# The dilute-feed assumption in the temperature ramp of a hot-wall LPCVD tube

In a hot-wall batch reactor for low-pressure chemical vapour deposition (LPCVD), the gas gives up precursor as it passes the wafer load. If the growth rate is a coefficient $k(T)$ times the precursor partial pressure, this depletion can be cancelled by a temperature that rises toward the exhaust. For plug flow and a dilute feed, growth is uniform over a load of length $L$ at final conversion $X$ when the temperature follows

$$\frac{1}{T_d(z)}=\frac{1}{T_0}+\frac{R_g}{E_a}\ln\left(1-\frac{Xz}{L}\right). \tag{1}$$

Here $z$ is the distance from the inlet end of the load, $T_0$ is the absolute temperature at $z=0$, $R_g$ is the gas constant and $E_a$ is the molar activation energy. The subscript $d$ marks the dilute result.

The word "dilute" stands for one step in the derivation: the total molar flow of gas is taken to be constant along the tube. A precursor that breaks into several gas molecules raises that flow. Its partial pressure then falls both because it is consumed and because its own products dilute it, and equation (1) compensates for the first of these two effects alone.

## The reactor model

Let $s=z/L$ be the fractional position in the load. Let $F(s)$ be the molar flow of precursor and $N(s)$ the total molar flow of gas, with inlet values $F_0$ and $N_0$. The feed is precursor at mole fraction $y_0=F_0/N_0$ in an inert carrier. The local conversion is $x(s)=1-F/F_0$, so that $x=0$ at the inlet. The premises are as follows.

1. **Steady plug flow.** Composition is uniform over each cross-section, including the gaps between wafers. Species move along the tube with the bulk flow alone.
2. **Uniform total pressure.** The gas is ideal and has the same total pressure $P$ at every position. The precursor partial pressure is $p=PF/N$, with inlet value $p_0=y_0P$.
3. **Uniform loading.** The depositing area $A$, which counts wafers, boat and wall, is spread evenly over the length $L$.
4. **First-order surface reaction.** Precursor is consumed at the surfaces, at the molar rate per unit area given by equation (2) below. The products neither react further nor change the rate coefficient. The film has a fixed composition and density, so its growth rate is proportional to this molar rate.
5. **Imposed temperature.** The heaters can set any profile $T(s)$, and all surfaces in a cross-section share that temperature.
6. **Dilute feed.** The total molar flow keeps its inlet value, $N=N_0$.

The rate law is

$$r=k(T)\,p,\qquad k(T)=k_0\exp\left(-\frac{E_a}{R_gT}\right), \tag{2}$$

with constant $k_0$ and constant $E_a>0$. Premises 1 to 5 hold throughout. Premise 6 is the one to be dropped.

## Where the assumption enters

A slice of the load of width $ds$ contains the area $A\,ds$ and removes precursor at the rate $rA\,ds$. The precursor balance is therefore

$$F_0\frac{dx}{ds}=A\,r. \tag{3}$$

Uniform growth means that $r$ equals its inlet value $r_0=k(T_0)p_0$ at every position. The right side of equation (3) is then constant, and the conversion is linear in position:

$$x=Xs,\qquad X=\frac{Ar_0}{F_0}=\frac{A\,k(T_0)\,P}{N_0}. \tag{4}$$

The feed fraction cancels in the last expression. At fixed area, inlet temperature, pressure and total inlet flow, a richer feed raises the growth rate in proportion to $y_0$ and leaves the design conversion $X$ unchanged. Feeds of different strength can thus be compared at the same $T_0$ and $X$.

Uniform growth also requires $k(T)\,p=k(T_0)\,p_0$. Inserting equation (2) and taking the logarithm gives

$$\frac{1}{T}=\frac{1}{T_0}+\frac{R_g}{E_a}\ln\frac{p}{p_0}. \tag{5}$$

Equations (3) to (5) make no use of premise 6. What remains is to express the partial pressure through the conversion, and premise 2 gives

$$\frac{p}{p_0}=\frac{F/F_0}{N/N_0}=(1-x)\,\frac{N_0}{N}. \tag{6}$$

**The dilute-feed assumption enters here.** It replaces the factor $N_0/N$ by one. Then $p/p_0=1-Xs$, and equation (5) becomes equation (1). Thermal expansion of the gas along the ramp adds no further factor, because the balance is written in molar flows and the rate law in partial pressure.

The total temperature rise follows from equation (5) at the exit, where the partial pressure is $p_L$ and the temperature is $T_L$. With the definitions

$$\theta=\frac{R_gT_0}{E_a},\qquad \Lambda=\ln\frac{p_0}{p_L},$$

that equation reads $T_0/T_L=1-\theta\Lambda$, so

$$\Delta T=T_L-T_0=T_0\,\frac{\theta\Lambda}{1-\theta\Lambda}. \tag{7}$$

A finite exit temperature requires $\theta\Lambda<1$. For the dilute feed, $\Lambda$ takes the value $\Lambda_d=-\ln(1-X)$, and we call the resulting rise $\Delta T_d$. To first order in $X$ we have $\Lambda_d\approx X$, which gives

$$\Delta T_d\approx\frac{R_gT_0^2}{E_a}\,X. \tag{8}$$

## Dropping the assumption

Let each mole of precursor that reacts release $\nu$ moles of gaseous products, with $\nu$ fixed. The gas gains $\delta=\nu-1$ moles per mole reacted, and we take $\delta\ge 0$. At conversion $x$, the carrier flow is $N_0-F_0$, the precursor flow is $F_0(1-x)$ and the product flow is $\nu F_0x$. Their sum is

$$N=N_0\,(1+\varepsilon x),\qquad \varepsilon=\delta\,y_0. \tag{9}$$

The expansion parameter $\varepsilon$ is the fractional gain in molar flow that complete conversion would produce. Equation (6) becomes

$$\frac{p}{p_0}=\frac{1-x}{1+\varepsilon x}. \tag{10}$$

The numerator describes consumption and the denominator describes dilution by the products. Equation (4) still holds for uniform growth, so we can set $x=Xs$ and insert equation (10) into equation (5):

$$\frac{1}{T(s)}=\frac{1}{T_0}+\frac{R_g}{E_a}\Big[\ln(1-Xs)-\ln(1+\varepsilon Xs)\Big]. \tag{11}$$

This profile is also sufficient for uniform growth. With it, $x=Xs$ solves equation (3) from the starting value $x(0)=0$, and that solution is unique because the right side is a smooth function of $x$.

The total rise is again given by equation (7), now with

$$\Lambda=-\ln(1-X)+\ln(1+\varepsilon X). \tag{12}$$

Equation (11) reduces to equation (1) when $\varepsilon=0$. This happens in the limit of vanishing feed fraction, and also at any feed fraction if the reaction returns one gas molecule for each one it consumes. For $\varepsilon>0$ the second term in equation (12) is positive, so the tube needs a greater rise than the dilute formula prescribes. The two terms are equal when $(1+\varepsilon X)(1-X)=1$, that is, at

$$\varepsilon=\frac{1}{1-X}. \tag{13}$$

Above this value, dilution contributes more to $\Lambda$ than consumption does.

## The first correction

Write $u=\varepsilon Xs$ for the fractional gain in molar flow up to position $s$. Subtracting equation (1) from equation (11) leaves

$$\frac{1}{T}-\frac{1}{T_d}=-\frac{R_g}{E_a}\ln(1+u). \tag{14}$$

With the local ratio $\theta_d=R_gT_d/E_a$, this is $T=T_d/[1-\theta_d\ln(1+u)]$. Expanding the logarithm and the denominator in powers of $u$ gives

$$T-T_d=\frac{R_gT_d^2}{E_a}\left[u-\left(\tfrac12-\theta_d\right)u^2+O(u^3)\right]. \tag{15}$$

The leading term is the first correction to the dilute profile:

$$T(z)-T_d(z)\approx\frac{R_gT_d(z)^2}{E_a}\;\delta\,y_0\,X\,\frac{z}{L}. \tag{16}$$

It vanishes at the inlet and grows toward the exhaust. Apart from the variation of $T_d^2$ along the load, it is an extra linear ramp, proportional to the feed fraction.

The error of this step can be bounded. Integrating $1-t\le 1/(1+t)\le 1$ over $t$ from $0$ to $u$ gives

$$u-\tfrac12u^2\le\ln(1+u)\le u.$$

Replacing $\ln(1+u)$ by $u$ in equation (14) therefore overstates the size of the shift in $1/T$, by at most the fraction $u/2$ of the first-order term. Over the whole load that fraction is at most $\varepsilon X/2$.

The importance of the correction is measured by its ratio to the dilute rise. Applying equation (7) once with $\Lambda$ and once with $\Lambda_d$ gives

$$\frac{\Delta T-\Delta T_d}{\Delta T_d}=\frac{T_L}{T_0}\;\frac{\ln(1+\varepsilon X)}{-\ln(1-X)}. \tag{17}$$

As $X$ tends to zero, this ratio tends to $\varepsilon$. The small-conversion rule (8) is accordingly replaced by

$$\Delta T\approx\frac{R_gT_0^2}{E_a}\,(1+\delta\,y_0)\,X. \tag{18}$$

Running at low conversion does not by itself make the correction a small part of the ramp. Consumption and dilution both scale with $X$, so lowering $X$ shrinks the ramp and its correction together. Two separate conditions emerge: the correction is a small part of the ramp when $\delta y_0\ll1$, and the first-order formula describes the correction well when $\delta y_0X\ll1$.

## Size of the correction for TEOS oxide

Consider oxide growth from tetraethyl orthosilicate (TEOS) at an inlet temperature of 700 °C, or 973.15 K, with a design conversion of 30 percent. The chemistry is represented by a model with three assumed ingredients. The first is an assumed activation energy of 200 kJ/mol in the rate law (2). The second is an assumed TEOS mole fraction in the feed of 0.1. The third is the assumed overall reaction

$$\mathrm{Si(OC_2H_5)_4}\;\rightarrow\;\mathrm{SiO_2(s)}+4\,\mathrm{C_2H_4}+2\,\mathrm{H_2O},$$

which balances in every element and gives the assumed product count $\nu$ = 6, so that $\delta$ = 5. All the figures that follow are results for this model.

The temperature scale $R_gT_0^2/E_a$ is 39.4 K. Its reciprocal is the logarithmic slope of $k(T)$ at the inlet, 2.54 percent per kelvin. The small-conversion rule (8) gives a rise of 11.8 K, and the full dilute profile (1) gives 14.2 K.

The expansion parameter is $\varepsilon$ = 0.50, so the molar flow grows by 15 percent across the load. By equation (10), the TEOS partial pressure falls by 39.1 percent, although the conversion is 30 percent.

At the exit, the first correction (16) is **6.08 K**. Including the second-order term of equation (15) gives 5.66 K, and the closed form (11) gives 5.70 K. The first-order value is 6.7 percent above the closed-form one. The required total rise is 19.9 K, which is 40 percent more than the dilute formula prescribes. This correction is more than twice the difference of 2.44 K between the small-conversion rule and the full dilute profile.

Along the load, the temperatures above the inlet value are as follows.

| Position $z/L$ | Dilute profile (1), K | First correction (16), K | Closed form (11), K |
|---|---|---|---|
| 1/4 | 3.08 | 1.49 | 4.54 |
| 1/2 | 6.44 | 2.99 | 9.33 |
| 3/4 | 10.14 | 4.52 | 14.44 |
| 1 | 14.25 | 6.08 | 19.95 |

The correction in kelvin depends strongly on the assumed activation energy, but in the ratio (17) that energy appears solely through the factor $T_L/T_0$. Halving $E_a$ raises the exit correction from 5.70 K to 11.8 K, while the ratio moves from 40.0 to 40.8 percent.

The next table repeats the exit calculation for three further assumed feeds, the last of them undiluted TEOS. The dilute rise is 14.2 K in every row.

| Feed fraction $y_0$ | $\varepsilon$ | First correction, K | Closed-form correction, K | Total rise, K |
|---|---|---|---|---|
| 0.01 | 0.050 | 0.608 | 0.604 | 14.9 |
| 0.1 | 0.50 | 6.08 | 5.70 | 19.9 |
| 0.3 | 1.5 | 18.2 | 15.3 | 29.5 |
| 1 | 5.0 | 60.8 | 38.6 | 52.8 |

For the leanest feed, the first correction agrees with the closed form to within one percent. By equation (13), dilution matches consumption at a feed fraction of 0.286. For undiluted TEOS, $\varepsilon X$ exceeds one and the first-order term overstates the correction by more than half, so equation (11) has to be used in full. The required rise is then 3.71 times the dilute value.

The closed-form profiles (11) pull away from the dilute profile (1) right from the inlet, where they are steeper by the factor $1+\varepsilon$. The plot shows the temperature above its inlet value along the load for $y_0$ = 0.1 and 0.3, with $T_0$ = 973.15 K, $X$ = 30 percent and $E_a$ = 200 kJ/mol held fixed. The first-order curves, which add the correction (16) to the dilute profile, lie above the closed form, at the exit by 0.38 K for the leaner of these feeds and by 2.9 K for the richer.

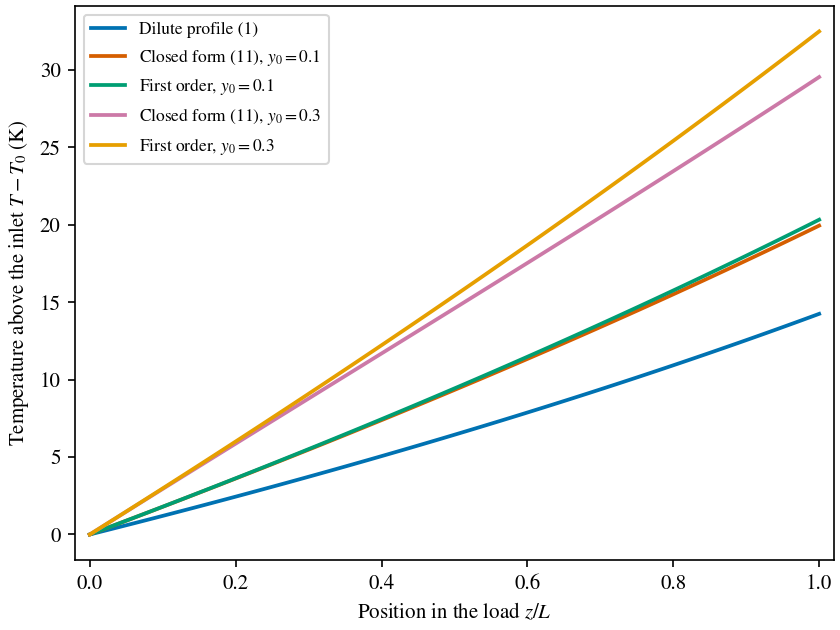

## What the uncorrected ramp does to the film

Suppose that the furnace is set to the dilute profile (1) while the gas obeys equation (10). The inlet temperature, pressure and flows are unchanged, so the inlet rate is still $r_0$. The parameter $X$ keeps its definition (4), but it is no longer the conversion that the tube reaches.

Put $w=Xs$. The dilute profile makes $k(T)/k(T_0)=1/(1-w)$. Equations (2), (3) and (10) then give the relative growth rate $g=r/r_0$ as

$$g=\frac{dx}{dw}=\frac{1-x}{(1+\varepsilon x)(1-w)}. \tag{19}$$

All wafers share the same deposition time, so $g$ is also the film thickness relative to that at the inlet. The variables in equation (19) separate. Using

$$\frac{1+\varepsilon x}{1-x}=\frac{1+\varepsilon}{1-x}-\varepsilon$$

and integrating from $x=0$ at $w=0$, we obtain

$$-(1+\varepsilon)\ln(1-x)-\varepsilon x=-\ln(1-w). \tag{20}$$

The left side rises steadily from zero to infinity as $x$ goes from 0 to 1, so each position has a single root $x$. Inserting that root in equation (19) gives the thickness.

For the first correction, set $x=w+\varepsilon x_1$ in equation (20) and collect the terms of order $\varepsilon$. They satisfy $x_1/(1-w)-\ln(1-w)-w=0$, so

$$x_1=(1-w)\big[w+\ln(1-w)\big].$$

Since $\ln(1-w)<-w$ for $0<w<1$, $x_1$ is negative: the conversion lags behind its design value. Differentiating $x=w+\varepsilon x_1$ with respect to $w$ gives

$$g=1-\varepsilon\big[2w+\ln(1-w)\big]+O(\varepsilon^2). \tag{21}$$

The bracket is the sum of two parts. The part $w$ is the direct dilution by products. The part $w+\ln(1-w)$ is negative and works against that loss, because slower growth upstream leaves more precursor for the wafers downstream.

To locate the thinnest film, differentiate the logarithm of equation (19) along the load and use $dx/dw=g$:

$$\frac{d\ln g}{dw}=\frac{1}{1-w}\left[1-\frac{1+\varepsilon}{(1+\varepsilon x)^2}\right]. \tag{22}$$

The thickness falls as long as $(1+\varepsilon x)^2<1+\varepsilon$. Because $x$ increases along the load, this inequality holds everywhere if it holds at the exit, and it does hold there for all four feeds. The last wafer is then the thinnest, and the shortfall $1-g$ at the exit is the full thickness range as a fraction of the inlet thickness.

| Feed fraction $y_0$ | Conversion reached, percent | Exit shortfall from (21), percent | Exit shortfall from (19) and (20), percent |
|---|---|---|---|
| 0.01 | 29.8 | 1.22 | 1.19 |
| 0.1 | 28.2 | 12.2 | 10.2 |
| 0.3 | 25.7 | 36.5 | 23.3 |
| 1 | 20.7 | 122 | 44.3 |

For undiluted TEOS the first-order shortfall exceeds the whole inlet thickness, which equation (19) rules out because $g$ is positive. That feed requires the root of equation (20). Neither equation contains $E_a$, so the shortfalls are independent of the assumed activation energy, provided that the ramp is set with the same value that governs the reaction.

## How dilute is dilute enough

The bracket in equation (21) has the derivative $2-1/(1-w)$, so it increases up to $w=1/2$. For $X\le1/2$ the greatest first-order shortfall therefore lies at the exit. If the thickness range allowed for this one effect is a fraction $\eta$, the dilute ramp meets it, to first order in $\varepsilon$, when

$$y_0\le\frac{\eta}{\delta\,\big[2X+\ln(1-X)\big]}. \tag{23}$$

At 30 percent conversion the bracket equals 0.243. An allowance of 1 percent then limits the TEOS fraction in the model to 0.82 percent. Solving equations (19) and (20) at that feed gives a shortfall of 0.984 percent, just inside the allowance.

The model feed of 10 percent TEOS is more than ten times richer than this limit. On the dilute ramp of 14.2 K, its last wafer receives a film 10.2 percent thinner than its first. The profile (11), with a total rise of 19.9 K, restores uniform growth. That profile holds under premises 1 to 5 for a reaction of fixed stoichiometry, with $\varepsilon\ge0$, $0<X<1$ and $\theta\Lambda<1$.